# Covariance of the multivariate EWMA vector and its start-up correction

## Definitions and premises

A furnace with $p$ heated zones returns one temperature per zone in each run. The column vector $X_t$ holds the deviations of these $p$ temperatures from their targets in run $t$, where $t=1,2,\dots$ The multivariate exponentially weighted moving average (EWMA) is the vector defined by

$$Z_t=aX_t+bZ_{t-1},\qquad b=1-a,\qquad Z_0=0. \tag{1}$$

One weight $a$, with $0<a<1$, is applied to all zones. The numerical work uses $a$ = 0.3, so that $b$ = 0.70.

With $E$ for the expectation and $\mathsf T$ for the transpose, the covariance of two random vectors is $\operatorname{Cov}(U,V)=E[(U-EU)(V-EV)^{\mathsf T}]$, and $\operatorname{Cov}(U)$ stands for $\operatorname{Cov}(U,U)$. The runs are taken to be independent, each with the same finite covariance matrix $\Sigma=\operatorname{Cov}(X_t)$. The zones within one run may be correlated. The furnace is said to be in control when $EX_t=0$. The quantity to be found is $C_t=\operatorname{Cov}(Z_t)$, which sets the scale against which an observed $Z_t$ is judged.

## The smallest model: two zones and two runs

Two zones are the fewest that give $\Sigma$ an off-diagonal element. Two runs are the fewest in which the factor $b$ of Eq. (1) acts on a non-zero previous value. We therefore begin with $p=2$ and

$$\Sigma=\sigma^2\begin{pmatrix}1&\rho\\ \rho&1\end{pmatrix},\qquad |\rho|<1. \tag{2}$$

The standard deviation $\sigma$ = 0.5 K and the correlation coefficient $\rho$ = 0.4 are assumed parameters, and the temperatures computed from them belong to the model furnace. The orthonormal eigenvectors of $\Sigma$, called its modes, and their eigenvalues are

$$v_\pm=\frac1{\sqrt2}\begin{pmatrix}1\\ \pm1\end{pmatrix},\qquad \lambda_\pm=\sigma^2(1\pm\rho).$$

In the mode $v_+$ the two zones move together, and in the mode $v_-$ they move oppositely. Let each mode be disturbed in each run by a step of fixed size and random sign:

$$X_t=\sqrt{\lambda_+}\,s_{+,t}\,v_++\sqrt{\lambda_-}\,s_{-,t}\,v_-. \tag{3}$$

The signs $s_{k,t}$, with $k=\pm$, are mutually independent and equal $+1$ or $-1$ with probability $1/2$ each. The step sizes are $\sqrt{\lambda_+}$ = 0.592 K and $\sqrt{\lambda_-}$ = 0.387 K. Each sign has mean zero and square one, and the product of two different signs has mean zero. Hence $EX_t=0$ and

$$\operatorname{Cov}(X_t)=\lambda_+v_+v_+^{\mathsf T}+\lambda_-v_-v_-^{\mathsf T}=\Sigma,$$

as Eq. (2) requires. One run has four equally likely outcomes and two runs have 16 equally likely histories, so every expectation is a finite sum.

### Counting the histories

Define the mode amplitudes of the average by $y_{k,t}=v_k^{\mathsf T}Z_t$. Because $a$ is a scalar, projecting Eq. (1) on $v_k$ gives a separate recursion for each mode,

$$y_{k,t}=a\sqrt{\lambda_k}\,s_{k,t}+b\,y_{k,t-1},\qquad y_{k,0}=0. \tag{4}$$

After the first run $Z_1=aX_1$, and therefore $C_1=a^2\Sigma$. After the second,

$$y_{k,2}=a\sqrt{\lambda_k}\,(s_{k,2}+b\,s_{k,1}).$$

Each amplitude takes four values, with probability $1/4$ each.

| $s_{k,1}$ | $s_{k,2}$ | $y_{k,2}/\sqrt{\lambda_k}$ | $y_{+,2}$ (K) | $y_{-,2}$ (K) |
|---|---|---|---|---|
| $+1$ | $+1$ | $a(1+b)$ | 0.302 | 0.198 |
| $-1$ | $+1$ | $a(1-b)$ | 0.0532 | 0.0349 |
| $+1$ | $-1$ | $-a(1-b)$ | −0.0532 | −0.0349 |
| $-1$ | $-1$ | $-a(1+b)$ | −0.302 | −0.198 |

The 16 histories are the pairings of any entry of the fourth column with any entry of the fifth. Both columns sum to zero, so both amplitudes have mean zero. The sum of the 16 products $y_{+,2}\,y_{-,2}$ is the product of the two column sums and also vanishes. The mean squares are

$$E\,y_{k,2}^2=a^2\lambda_k\,\frac{(1+b)^2+(1-b)^2}{2}=a^2(1+b^2)\,\lambda_k. \tag{5}$$

The terms $\pm2b$, which couple the first run to the second, cancel between histories with equal signs and histories with opposite signs. Returning to the zones through $Z_2=y_{+,2}v_++y_{-,2}v_-$ gives

$$C_2=a^2(1+b^2)\left(\lambda_+v_+v_+^{\mathsf T}+\lambda_-v_-v_-^{\mathsf T}\right)=a^2(1+b^2)\,\Sigma. \tag{6}$$

Both eigenvalues are multiplied by the same number, so $C_2$ is proportional to $\Sigma$. That number has grown from $a^2$ = 0.0900 after one run to $a^2(1+b^2)$ = 0.1341 after two. The covariance of the average thus depends on the run number although that of the readings is constant.

### Any number of runs

The counting extends by one run at a time. Every history of $t-1$ runs, with amplitude $y$ in mode $k$, continues with either sign, and the mean square over the two continuations is

$$\tfrac12\left[(by+a\sqrt{\lambda_k})^2+(by-a\sqrt{\lambda_k})^2\right]=b^2y^2+a^2\lambda_k.$$

Write $E\,y_{k,t}^2=g_t\lambda_k$. Averaging over the earlier histories gives, for both modes,

$$g_t=b^2g_{t-1}+a^2,\qquad g_0=0. \tag{7}$$

Since $1-b^2=a(2-a)$, the fixed point of this recursion is

$$g_\infty=\frac{a^2}{1-b^2}=\frac{a}{2-a}.$$

Subtracting the fixed point from Eq. (7) leaves $g_t-g_\infty=b^2(g_{t-1}-g_\infty)$. The initial difference is $-g_\infty$, and each run multiplies it by $b^2$, so

$$g_t=g_\infty f_t,\qquad f_t=1-b^{2t}. \tag{8}$$

The two amplitudes are built from separate sets of signs and remain independent. The model therefore has $C_t=g_t\Sigma$ at every run. We call $f_t$ the start-up factor.

## The general statement

Now let $p$ be arbitrary and let the $X_t$ have any distributions with the common covariance $\Sigma$. Repeated substitution in Eq. (1), ending at $Z_0=0$, gives

$$Z_t=a\sum_{j=0}^{t-1}b^{\,j}X_{t-j}. \tag{9}$$

The covariance is linear in each of its two arguments, so

$$C_t=a^2\sum_{j=0}^{t-1}\sum_{l=0}^{t-1}b^{\,j+l}\operatorname{Cov}(X_{t-j},X_{t-l}).$$

The terms with $j\ne l$ vanish because the runs are independent, and each term with $j=l$ contains $\Sigma$. What remains is a geometric series,

$$C_t=a^2\,\Sigma\sum_{j=0}^{t-1}b^{2j}=a^2\,\frac{1-b^{2t}}{1-b^2}\,\Sigma,$$

which gives the result

$$\boxed{\;\operatorname{Cov}(Z_t)=\frac{a}{2-a}\left[1-(1-a)^{2t}\right]\Sigma\;} \tag{10}$$

The premises used are a constant scalar weight with $0<a<1$, a non-random start, a common finite covariance $\Sigma$, and zero covariance between different runs. Independence entered through this last condition, so uncorrelated runs suffice. The means of the $X_t$ did not enter. As $t\to\infty$, $C_t$ tends to the steady-state covariance $C_\infty=g_\infty\Sigma$.

### Comparison with the model

At $t=1$ the bracket in Eq. (10) equals $a(2-a)$, and $C_1=a^2\Sigma$. At $t=2$ it factors as $(1-b^2)(1+b^2)$, which reproduces Eq. (6). The table sets the direct average over the 16 histories beside Eq. (10) and beside the steady-state value.

| Element of $C_2$ | 16 histories (K²) | Eq. (10) (K²) | Steady state (K²) |
|---|---|---|---|
| Variance of one zone | 0.03352 | 0.03352 | 0.04412 |
| Covariance of the two zones | 0.01341 | 0.01341 | 0.01765 |

The model agrees with the general formula because $Z_t$ is linear in the readings. Its covariance is fixed by the covariances of the readings, and the two-valued disturbances of Eq. (3) supply the same covariances as any other process that meets the premises with this $\Sigma$.

The model also shows the role of uncorrelated runs. Keep the two modes independent of each other, but give each of the two equal-sign rows in the table of amplitudes the probability $(1+\kappa)/4$ and each opposite-sign row $(1-\kappa)/4$, with $|\kappa|\le1$. Each run still has covariance $\Sigma$, while successive signs now have correlation $\kappa$. The cancellation in Eq. (5) is lost, and

$$C_2=a^2(1+b^2+2b\kappa)\,\Sigma.$$

For an assumed $\kappa$ = 0.5 this is 1.47 times the value of Eq. (10). In what follows the runs are again independent.

### Origin of the start-up factor

The deficit of $C_t$ relative to the steady state is the tail of the geometric series:

$$C_\infty-C_t=a^2\,\Sigma\sum_{j=t}^{\infty}b^{2j}=b^{2t}C_\infty.$$

It is the covariance that runs before the first would have contributed had they been included in the average. To confirm this, let the start be a random vector with covariance $C_0$, uncorrelated with all the $X_t$. Equation (9) gains the term $b^tZ_0$, and the covariance becomes

$$C_t=b^{2t}C_0+(1-b^{2t})\,C_\infty.$$

The choice $C_0=C_\infty$ makes $C_t$ constant, whereas the fixed start has $C_0=0$ and returns Eq. (10). The start-up factor is thus a consequence of the initial condition. It depends on neither $\Sigma$ nor $p$. Since it multiplies all elements of the matrix alike, the correlation coefficients between the components of $Z_t$ equal those between the zone temperatures for every $t\ge1$.

The covariance approaches its steady state more slowly the smaller the weight, as the curves of $f_t=1-(1-a)^{2t}$ show for $a$ = 0.3 and for one larger and one smaller weight. Each curve starts from $a(2-a)$ at the first run and rises towards one. Only whole values of $t$ correspond to runs, and the points mark the first ten for $a$ = 0.3, where $f_t$ grows from 0.51 at the first run to 0.97 at the fifth.

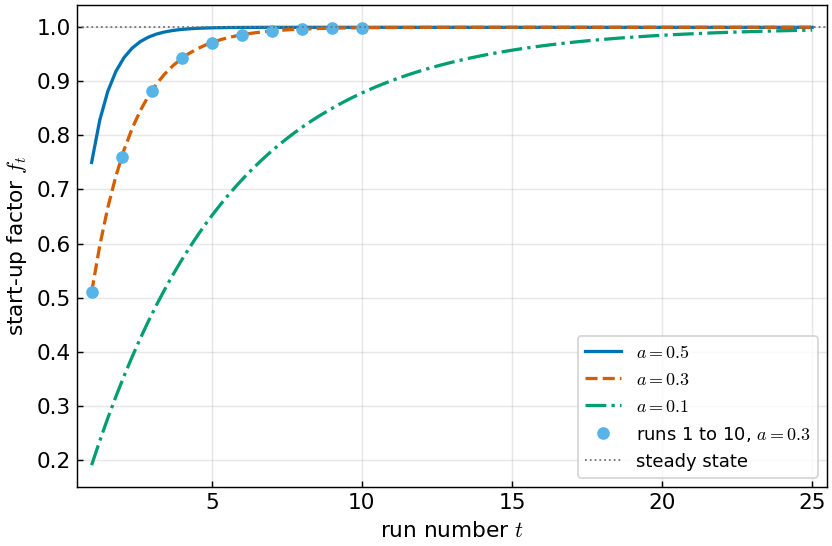

## The four-zone furnace

Take four zones in a row. Assume that each has the standard deviation $\sigma$, that neighbouring zones have the correlation $\rho$, and that more distant zones are uncorrelated, with the same assumed values as before:

$$\Sigma=\sigma^2\begin{pmatrix}1&\rho&0&0\\ \rho&1&\rho&0\\ 0&\rho&1&\rho\\ 0&0&\rho&1\end{pmatrix}. \tag{11}$$

The eigenvalue equation for the component $u_j$ in zone $j$ is $\sigma^2[u_j+\rho(u_{j-1}+u_{j+1})]=\lambda u_j$, with the convention $u_0=u_5=0$. The trial form $u_j=\sin j\theta$ satisfies $u_{j-1}+u_{j+1}=2u_j\cos\theta$ and $u_0=0$. The condition $u_5=0$ selects $\theta=k\pi/5$. The orthonormal modes and their eigenvalues are therefore

$$(v_k)_j=\sqrt{\frac25}\,\sin\frac{jk\pi}{5},\qquad \lambda_k=\sigma^2\left(1+2\rho\cos\frac{k\pi}{5}\right),\qquad k=1,\dots,4.$$

All four eigenvalues are positive when $|\rho|$ is below $1/[2\cos(\pi/5)]$ = 0.618. The assumed value meets this condition, so $\Sigma$ is invertible. By Eq. (10) the amplitudes $y_{k,t}=v_k^{\mathsf T}Z_t$ are uncorrelated and have standard deviations $\sqrt{g_t\lambda_k}$, listed in the last three columns below. Each of the four modes follows the same law as a mode of the two-zone model.

| $k$ | Signs in zones 1 to 4 | $\lambda_k$ (K²) | Run 1 (K) | Run 2 (K) | Steady state (K) |
|---|---|---|---|---|---|
| 1 | $++++$ | 0.412 | 0.193 | 0.235 | 0.270 |
| 2 | $++--$ | 0.312 | 0.168 | 0.204 | 0.235 |
| 3 | $+--+$ | 0.188 | 0.130 | 0.159 | 0.182 |
| 4 | $+-+-$ | 0.0882 | 0.0891 | 0.109 | 0.125 |

For a single zone the standard deviation of the average is $\sigma\sqrt{g_t}$. It rises from 0.150 K at the first run to 0.210 K in the steady state, where $g_\infty$ = 0.176. The relative deficit $1-f_t=b^{2t}$ of the covariance is at most a chosen tolerance $\varepsilon$, with $0<\varepsilon<1$, once

$$t\ge\frac{\ln\varepsilon}{2\ln b}.$$

For $\varepsilon$ = 0.01 the right side is 6.46, so the tolerance is met from run 7 onward.

## The corrected monitoring statistic

Let $\Sigma$ be known and positive definite. The squared distance of $Z_t$ from the target, measured in units of its own covariance, is

$$T_t^2=Z_t^{\mathsf T}C_t^{-1}Z_t=\sum_k\frac{y_{k,t}^2}{g_t\lambda_k}. \tag{12}$$

An alarm is raised at run $t$ if $T_t^2$ exceeds a limit $h$. Using the steady-state covariance instead gives the uncorrected statistic

$$\tilde T_t^2=Z_t^{\mathsf T}C_\infty^{-1}Z_t=f_t\,T_t^2. \tag{13}$$

The start-up correction consists in dividing $\tilde T_t^2$ by $f_t$. Comparing the uncorrected statistic with $h$ is equivalent to comparing the corrected one with the higher limit $h/f_t$.

In control, each term of the sum in Eq. (12) has mean one. Hence $E\,T_t^2=p$ at every run, while $E\,\tilde T_t^2=pf_t$. For the four zones the latter is 2.04 at the first run, in place of 4. At that run the weight $a$ cancels from the corrected statistic, and $T_1^2=X_1^{\mathsf T}\Sigma^{-1}X_1$.

The two-zone model again allows a direct count. At $t=2$ a mode contributes $(1+b)^2/(1+b^2)$ to Eq. (12) if its two signs are equal and $(1-b)^2/(1+b^2)$ if they are opposite. The statistic $T_2^2$ therefore takes the values 3.88, 2 and 0.121 with probabilities $1/4$, $1/2$ and $1/4$, and its mean is 2. It cannot exceed the first of these values. For Gaussian readings with the same $\Sigma$, $T_2^2$ is a sum of two squared independent standard normal variables and exceeds a value $x$ with probability $e^{-x/2}$, which is 0.144 at that same value. Equal covariances thus allow different alarm probabilities, and a premise about the distribution is needed to fix them.

### False alarms

Assume from here on that the four-zone readings are Gaussian. By Eq. (9), $Z_t$ is then Gaussian, and in control the four ratios $y_{k,t}/\sqrt{g_t\lambda_k}$ are independent standard normal variables. At every run $T_t^2$ has the chi-square distribution with four degrees of freedom, whose tail probability is

$$Q(h)=\int_h^\infty\frac x4\,e^{-x/2}\,dx=\left(1+\frac h2\right)e^{-h/2}. \tag{14}$$

All probabilities below refer to one specified run, whatever happened at earlier runs, and the recursion is not reset after an alarm. Prescribing a false-alarm probability $Q(h)$ = 0.005 gives $h$ = 14.86. The corrected statistic has this probability at every run. By Eq. (13), the uncorrected statistic has $Q(h/f_t)$.

| Run $t$ | $f_t$ | $g_t$ | Effective limit $h/f_t$ | $Q(h/f_t)$ |
|---|---|---|---|---|
| 1 | 0.5100 | 0.0900 | 29.14 | 7.33 × 10⁻⁶ |
| 2 | 0.7599 | 0.1341 | 19.56 | 6.11 × 10⁻⁴ |
| 3 | 0.8824 | 0.1557 | 16.84 | 0.00207 |
| 5 | 0.9718 | 0.1715 | 15.29 | 0.00413 |
| 10 | 0.9992 | 0.1763 | 14.87 | 0.00497 |

At the first run the steady-state matrix overstates the covariance by a factor of 1.96. Because this factor enters the exponent of Eq. (14), the false-alarm probability falls below its prescribed value by a factor of 682.

### A fault present from the first run

Let a fault give every run the same mean $EX_t=\mu$ and leave $\Sigma$ unchanged. Equation (10) still holds, and summing the weights in Eq. (9) gives $EZ_t=(1-b^t)\mu$. The statistic $T_t^2$ then has the noncentral chi-square distribution with four degrees of freedom and noncentrality

$$\Lambda_t=(EZ_t)^{\mathsf T}C_t^{-1}(EZ_t)=\frac{2-a}{a}\,\frac{1-b^t}{1+b^t}\,\delta^2,\qquad \delta^2=\mu^{\mathsf T}\Sigma^{-1}\mu, \tag{15}$$

where $1-b^{2t}=(1-b^t)(1+b^t)$ has been used. The noncentrality rises from $\delta^2$ at the first run towards $(2-a)\delta^2/a$.

Take an offset $\Delta$ = 1 K in zone 2 and none elsewhere. The matrix $\Sigma/\sigma^2$ of Eq. (11) has determinant $1-3\rho^2+\rho^4$, and the cofactor of its second diagonal element is $1-\rho^2$. Thus

$$\delta^2=\frac{\Delta^2}{\sigma^2}\,\frac{1-\rho^2}{1-3\rho^2+\rho^4},$$

which is 6.16 for the model furnace. Integrating the noncentral chi-square density gives the probability that $T_t^2$ exceeds a limit $H$,

$$P_t(H)=1-\frac12\int_0^H e^{-(x+\Lambda_t)/2}\sqrt{\frac{x}{\Lambda_t}}\;I_1\!\left(\sqrt{\Lambda_tx}\right)dx,$$

with $I_1$ the modified Bessel function of the first kind and order one. The corrected statistic corresponds to $H=h$ and the uncorrected one to $H=h/f_t$.

| Run $t$ | $\Lambda_t$ | Corrected, $P_t(h)$ | Uncorrected, $P_t(h/f_t)$ |
|---|---|---|---|
| 1 | 6.16 | 0.188 | 0.00598 |
| 2 | 11.9 | 0.507 | 0.281 |
| 3 | 17.1 | 0.744 | 0.654 |

Since $f_t<1$, every history that raises an alarm with the uncorrected statistic also raises one with the corrected statistic. In the model furnace the correction multiplies the probability of detecting this offset at the first run by 31.4, while holding the false-alarm probability at its prescribed value of 0.005.